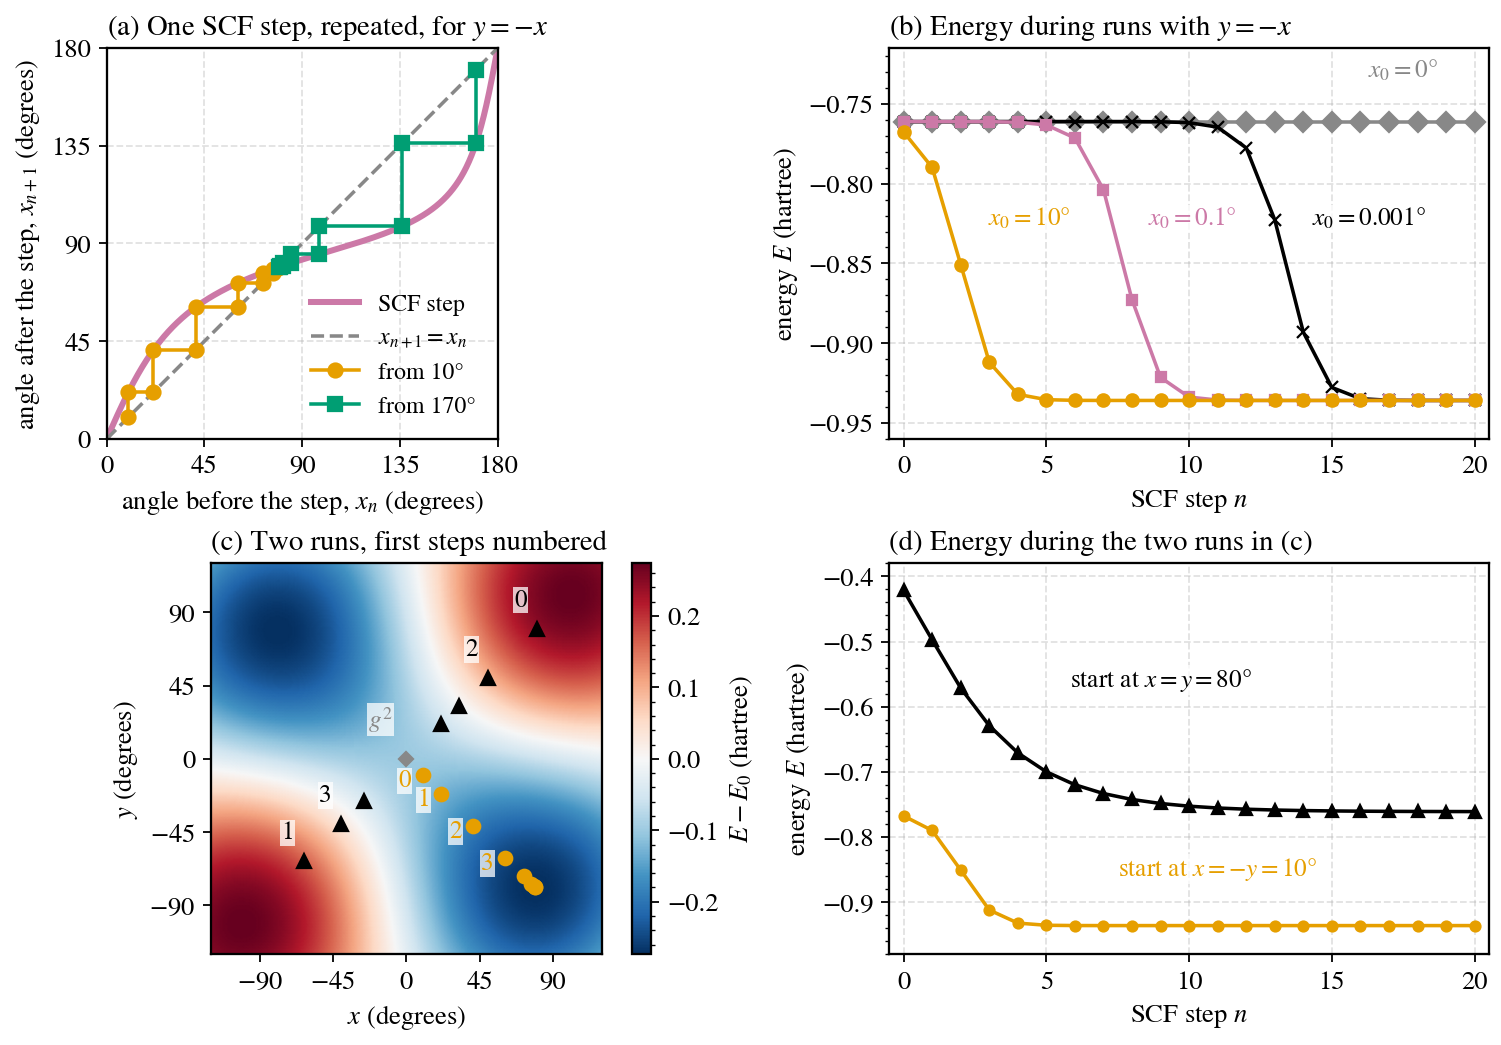

Read these panels as the portrait of an iterated map. The system is H₂ at 4.0 bohr, treated by real UHF in STO-3G. The spin-up orbital is $\cos\frac x2\,g+\sin\frac x2\,u$, the spin-down orbital the same with $y$, where $g$ and $u$ are the even and odd combinations of the 1s functions. Each undamped SCF step builds the Fock matrices and occupies their lowest orbitals.

**1. Panel (a): fixed points and slopes.** Every meeting of the pink curve with the dashed diagonal is a self-consistent solution. The slope there decides its fate: steeper than the diagonal repels, shallower (and positive) attracts. At the origin, the determinant $g^2$, the curve is steeper. Both staircases end at the interior crossing, a spin-polarized solution.

**2. Panel (b): the slope as a clock.** Near $g^2$ each step multiplies the deviation by a constant $m_-$. The pink and black runs start a factor of 100 apart, so they fall $\Delta n$ steps apart, with

$$m_-=100^{1/\Delta n}.$$

Measure $\Delta n$ horizontally, halfway down the drops. The resulting $m_-$ should be close to the growth in the first orange stair of (a), from 10° to about 22°. The long plateau is therefore exponential growth still too small to show in the energy. Only the grey run, with no deviation to amplify, stays for good.

**3. Panel (c): a second direction.** So far $y=-x$. The black triangles start on $y=x$, where both spins have equal densities, hence equal Fock matrices, and remain equal. Follow their numbers: they jump across $g^2$ at every step while closing in. The multiplier is negative but smaller than 1 in size; the later triangles, near 32°, −26° and 21°, give $m_+\approx-0.8$.

The multipliers also carry the energy curvatures $\lambda_\pm$ along the two diagonals. With $G$ half the $g$–$u$ orbital-energy gap at $g^2$, linearizing one step gives

$$m_\pm=1-\lambda_\pm/G .$$

Taking $m_-\approx2.2$,

$$\frac{\lambda_+}{\lambda_-}=\frac{1-m_+}{1-m_-}\approx\frac{1.8}{-1.2}=-1.5 .$$

The Hessian eigenvalues, 0.315 and −0.216 hartree, give −1.46. The iterates alone have identified a saddle, and the colours around the grey diamond confirm it.

**4. Panel (d): what convergence certifies.** Both energies fall smoothly and level off. Carry the final level of the black curve back to (b) and find the run that sits there: the black run has converged to the saddle. Its equal-spin start contains no component along the unstable diagonal, whereas a small spin difference near $g^2$ would grow by $m_-$ per step.

The formula for $m_\pm$ gives the general reading. Local convergence needs $0<\lambda/G<2$ in every direction the run can explore. Negative curvature always repels, but so does positive curvature above $2G$: an undamped SCF can settle on a saddle by symmetry and, in other systems, overshoot a true minimum.